# Biaxial relaxation by threading arms: limits and scaling

**System.** A compressed Si$_{1-x}$Ge$_x$ film with $x=$ 0.2 on Si(001) is annealed at 600 °C for 600 s. It starts with 1 × 10⁵ mobile threading arms per cm².

**Conventions.** $N$ is the number of mobile arms per unit area and $v$ their speed along the misfit line. $b$ is the length of the Burgers vector, and $\lambda$ is the angle between the Burgers vector and the in-plane normal to the misfit line. Write $b_\parallel=b\cos\lambda$. The relaxed strain $\varepsilon$ along each in-plane axis is counted positive when it relieves the compression. The zero of the Celsius scale is 273.15 K.

## (a) The rate law

Each arm lays down a misfit length $v\,dt$ in time $dt$. The misfit length per unit area therefore grows at the rate $Nv$. Two equal orthogonal arrays share it, so the number of lines per unit length in each array grows at $Nv/2$. One array relaxes the axis normal to its lines by $b_\parallel$ per line:

$$\frac{d\varepsilon}{dt}=\frac{N v\,b\cos\lambda}{2}.$$

**Check by swept area.** Let $\mathbf n$ be the unit normal of a glide plane inclined at $\theta_p$ to the interface, and $\mathbf e$ the in-plane normal to the misfit line, with $\mathbf n\cdot\mathbf e=\sin\theta_p$. In a film of thickness $h$ an arm sweeps the area $vh/\sin\theta_p$ per unit time. Division by the film volume removes $h$. A family with $N_i$ arms per unit area then contributes the symmetric part of

$$N_i v\,\mathbf b\otimes\mathbf m,\qquad \mathbf m=\frac{\mathbf n}{\mathbf n\cdot\mathbf e}.$$

For $\tfrac12\langle110\rangle\{111\}$ glide, the line $[110]$ has $\mathbf e=[1\bar10]/\sqrt2$. The Burgers direction $[101]/\sqrt2$ gives $\cos\lambda=1/2$. Equal population of the eight relieving systems gives the mean strain per unit $Nvb$

$$\mathrm{diag}\left(\tfrac14,\tfrac14,-\tfrac12\right).$$

The in-plane entries equal $\cos\lambda/2$, the shears cancel and the trace vanishes.

## (b) Dimensional analysis

From $N$, $v$ and $b_\parallel$, dimensions alone allow

$$\frac{d\varepsilon}{dt}=\frac{v}{b_\parallel}\,F(Nb_\parallel^2).$$

Independent arms add their contributions, so $F$ is linear. The count in (a) fixes its slope at $1/2$.

To follow the whole anneal, two premises are added.

1. **Falling drive.** The speed is proportional to the strain still to be relaxed: $v=v_0(1-\varepsilon/\varepsilon_\infty)$, where $\varepsilon_\infty$ is the relaxed strain at which the drive vanishes.
2. **Arrest.** A gliding arm is stopped permanently with probability $dx/\ell$ in each path element $dx$. No new arms form.

The second premise gives $dN=-Nv\,dt/\ell$. Division by the rate law yields $dN/d\varepsilon=-2/(b_\parallel\ell)$, hence

$$N=N_0-\frac{2\varepsilon}{b_\parallel\ell}.$$

Define

$$s=\frac{\varepsilon}{\varepsilon_\infty},\qquad u=\frac{v_0t}{\ell},\qquad \Lambda=\frac{N_0\ell b_\parallel}{2\varepsilon_\infty}.$$

The six quantities $t,v_0,\ell,N_0,b_\parallel,\varepsilon_\infty$ reduce to two groups:

$$\frac{ds}{du}=(1-s)(\Lambda-s),\qquad s(0)=0.$$

Partial fractions give, for $\Lambda\neq1$,

$$s=\frac{\Lambda(1-G)}{1-\Lambda G},\qquad G=e^{-(1-\Lambda)u}.$$

Here $u$ measures the glide path at the initial speed in units of $\ell$. $\Lambda$ compares the strain that the arms can supply before arrest with the strain that the drive permits.

## (c) Short and long times

The differential equation gives $s'(0)=\Lambda$ and $s''(0)=-\Lambda(1+\Lambda)$. For small $u$ at fixed $\Lambda$,

$$s=\Lambda u\left[1-\frac{(1+\Lambda)u}{2}+O(u^2)\right].$$

The leading term is the rate law with constant $N_0$ and $v_0$. In the correction, the part $u/2$ comes from arrest and the part $\Lambda u/2$ from the falling drive.

For large $u$ there are three cases:

- **Arm-limited, $\Lambda<1$:** $\;s\to\Lambda$, with $\Lambda-s\simeq\Lambda(1-\Lambda)e^{-(1-\Lambda)u}$.
- **Drive-limited, $\Lambda>1$:** $\;s\to1$, with $1-s\simeq\dfrac{\Lambda-1}{\Lambda}e^{-(\Lambda-1)u}$.
- **Balanced, $\Lambda=1$:** $\;s=\dfrac{u}{1+u}$, so $1-s=\dfrac1u-\dfrac1{u^2}+\dots$

Near balance, expansion in $\Lambda-1$ at fixed $u$ gives

$$s=\frac{u}{1+u}+(\Lambda-1)\frac{u(2+u)}{2(1+u)^2}+\dots$$

**Crossover in time.** The initial tangent $\Lambda u$ meets the plateau $\min(1,\Lambda)$ at $u_\times=\min(1,1/\Lambda)$. In time units,

$$t_\times=\min\left(\frac{\ell}{v_0},\tau\right),\qquad \tau=\frac{2\varepsilon_\infty}{N_0v_0b_\parallel}.$$

Since $v_0$ enters through the product $v_0t$, its small and large regimes are those of $t$. Its crossover lies at $v_0=\ell u_\times/t$.

## (d) Few and many arms

Here $u$ is fixed and $\Lambda$ varies. For small $\Lambda$, use $G=e^{-u}(1+\Lambda u+\dots)$:

$$s=\Lambda(1-e^{-u})-\Lambda^2e^{-u}(u-1+e^{-u})+O(\Lambda^3).$$

The bracket $u-1+e^{-u}$ vanishes at $u=0$ and has the positive slope $1-e^{-u}$ for $u>0$. The correction therefore lowers $s$.

For large $\Lambda$ at fixed $u>0$, $1-s\simeq e^{-(\Lambda-1)u}$.

This covers three parameters:

- **$N_0$ and $b_\parallel$:** when either is small, $\varepsilon\simeq\tfrac12N_0b_\parallel\ell(1-e^{-u})$. When either is large, $\varepsilon\to\varepsilon_\infty$.
- **$\varepsilon_\infty$:** the order is reversed. A small $\varepsilon_\infty$ is reached, while a large one drops out of the leading term of $\varepsilon$.

The two leading forms meet at $\Lambda=1/(1-e^{-u})$. The crossover density is therefore

$$N_\times=\frac{N_*}{1-e^{-u}},\qquad N_*=\frac{2\varepsilon_\infty}{\ell b_\parallel}.$$

Solving the same condition for $b_\parallel$ or $\varepsilon_\infty$ gives their crossovers:

$$b_{\parallel,\times}=\frac{2\varepsilon_\infty}{N_0\ell(1-e^{-u})},\qquad \varepsilon_{\infty,\times}=\tfrac12N_0\ell b_\parallel(1-e^{-u}).$$

## (e) Short and long free path

Varying $\ell$ changes both groups but leaves $\theta=\Lambda u=t/\tau$ fixed. In terms of $\theta$ and $\Lambda$,

$$s=\frac{e^{(1-1/\Lambda)\theta}-1}{e^{(1-1/\Lambda)\theta}-1/\Lambda}.$$

For **large $\ell$**, expand in $1/\Lambda$:

$$s=1-e^{-\theta}-\frac{1}{\Lambda}e^{-\theta}(\theta-1+e^{-\theta})+O(\Lambda^{-2}).$$

For **small $\ell$**, $s\simeq\Lambda\left(1-e^{\theta-u}\right)$, so $\varepsilon\to\tfrac12N_0b_\parallel\ell$. The relative correction is exponentially small in $v_0t/\ell$.

The short-path form $\Lambda$ meets the long-path form $1-e^{-\theta}$ at

$$\ell_\times=\ell_*(1-e^{-\theta}),\qquad \ell_*=\frac{2\varepsilon_\infty}{N_0b_\parallel}.$$

This tends to $v_0t$ for $\theta\to0$ and to $\ell_*$ for $\theta\to\infty$.

## (f) Temperature

Let $v_0\propto e^{-Q/k_BT}$, with $N_0$, $\ell$, $b_\parallel$, $\varepsilon_\infty$ and $t$ held fixed. Temperature then acts through $u$ alone. The apparent activation energy of the relaxed strain is

$$Q_{\rm app}=-\frac{d\ln\varepsilon}{d(1/k_BT)}=Q\,\frac{u(1-s)(\Lambda-s)}{s}.$$

On the cold side, where $u\ll u_\times$, the series in (c) gives

$$Q_{\rm app}=Q\left[1-\frac{(1+\Lambda)u}{2}+\dots\right].$$

On the hot side, as $u\to\infty$, the plateau is approached with the residuals of (c), exponential for $\Lambda\neq1$ and algebraic for $\Lambda=1$, and $Q_{\rm app}\to0$.

If $u_a$ is the value of $u$ at the anneal temperature $T_a$, the crossover temperature follows from $u(T_\times)=u_\times$:

$$\frac1{T_\times}=\frac1{T_a}-\frac{k_B}{Q}\ln\frac{u_\times}{u_a}.$$

## (g) Numbers for the anneal

The model film has these assumed parameters: $b=$ 0.38 nm, $v_0=$ 1000 nm/s at the anneal temperature, $\ell=$ 1 mm, $\varepsilon_\infty=$ 0.006 and $Q=$ 2.2 eV. The results below belong to this model.

| Quantity | Value |
|---|---|
| Initial rate $N_0v_0b_\parallel/2$ | 9.50 × 10⁻⁸ s⁻¹ |
| $u$ | 0.600 |
| $\Lambda$ | 0.0158 |
| Arrest time $\ell/v_0$ | 1000 s |
| Drive time $\tau$ | 6.32 × 10⁴ s |
| Relaxed strain $\varepsilon$ after the anneal | 4.27 × 10⁻⁵ |
| Constant-rate estimate $N_0v_0b_\parallel t/2$ | 5.70 × 10⁻⁵ |
| Long-time plateau $\Lambda\varepsilon_\infty$ | 9.50 × 10⁻⁵ |
| Misfit line spacing $b_\parallel/\varepsilon$ | 4450 nm |
| $N_*$ | 6.32 × 10⁶ cm⁻² |
| $N_\times$ at this anneal time | 1.40 × 10⁷ cm⁻² |
| $\ell_*$ | 63.2 mm |
| $\ell_\times$ at this anneal time | 0.597 mm |
| $Q_{\rm app}$ | 1.60 eV |
| $T_\times$ | 615.5 °C |

Since $\Lambda<1$, the film is arm-limited: a longer anneal brings it to $\Lambda\varepsilon_\infty$, below $\varepsilon_\infty$. Since $\ell/v_0<\tau$, arrest ends the linear stage, and $u_\times=1$.

The next table changes $N_0$ alone. The first two rows use the two-term small-$\Lambda$ form of (d), the last two the two-term large-$\Lambda$ form of (e).

| $N_0$ (cm⁻²) | $\Lambda$ | $s$, closed form | $s$, two-term limit |
|---|---|---|---|
| 1 × 10⁵ | 0.0158 | 0.007123 | 0.007123 |
| 1 × 10⁶ | 0.158 | 0.06941 | 0.06939 |
| 1 × 10⁷ | 1.58 | 0.5322 | 0.5310 |
| 1 × 10⁸ | 15.8 | 0.9999 | 0.9999 |

In each row the two values of $s$ agree within 1 percent. The crossover density $N_\times$ lies between the third and fourth rows.

The relaxed fraction $s=\varepsilon/\varepsilon_\infty$ is plotted against the anneal time $t$ for the four densities of the table, with $v_0=$ 1000 nm/s, $\ell=$ 1 mm, $b_\parallel=$ 0.190 nm and $\varepsilon_\infty=$ 0.006 held fixed. Each curve first rises nearly in proportion to $t$. The two lower densities then level off at their arm-limited plateaus $s=\Lambda$ beyond the marked arrest time $\ell/v_0$, while the two higher ones approach the drive limit $s=1$.

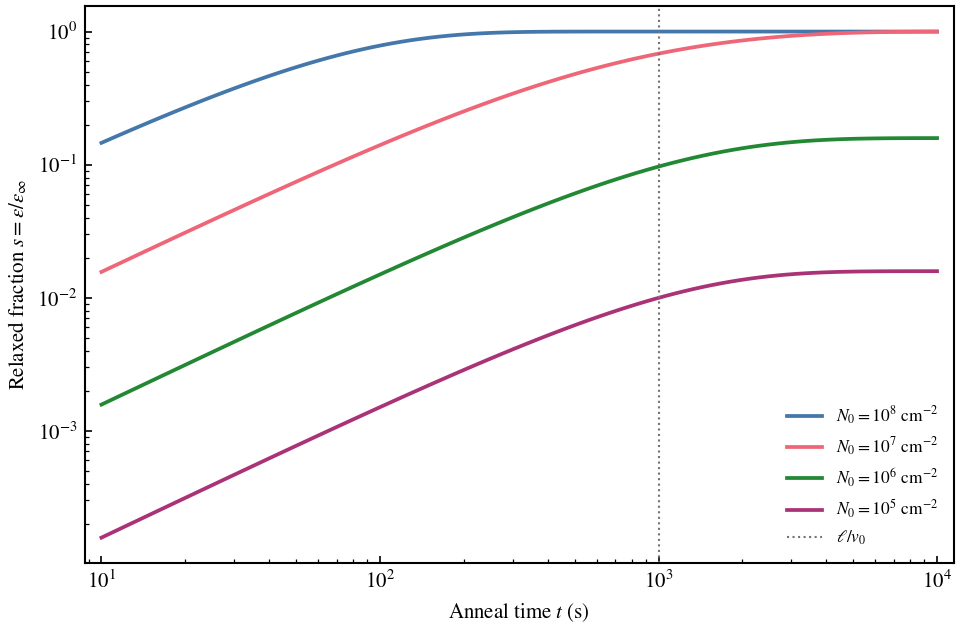

**Final result.** The rate law is $d\varepsilon/dt=Nvb\cos\lambda/2$. With drive proportional to the remaining strain and arrest at a constant probability per path, its time integral is $\varepsilon=\varepsilon_\infty\Lambda(1-G)/(1-\Lambda G)$ for $\Lambda\neq1$, and $\varepsilon=\varepsilon_\infty u/(1+u)$ for $\Lambda=1$.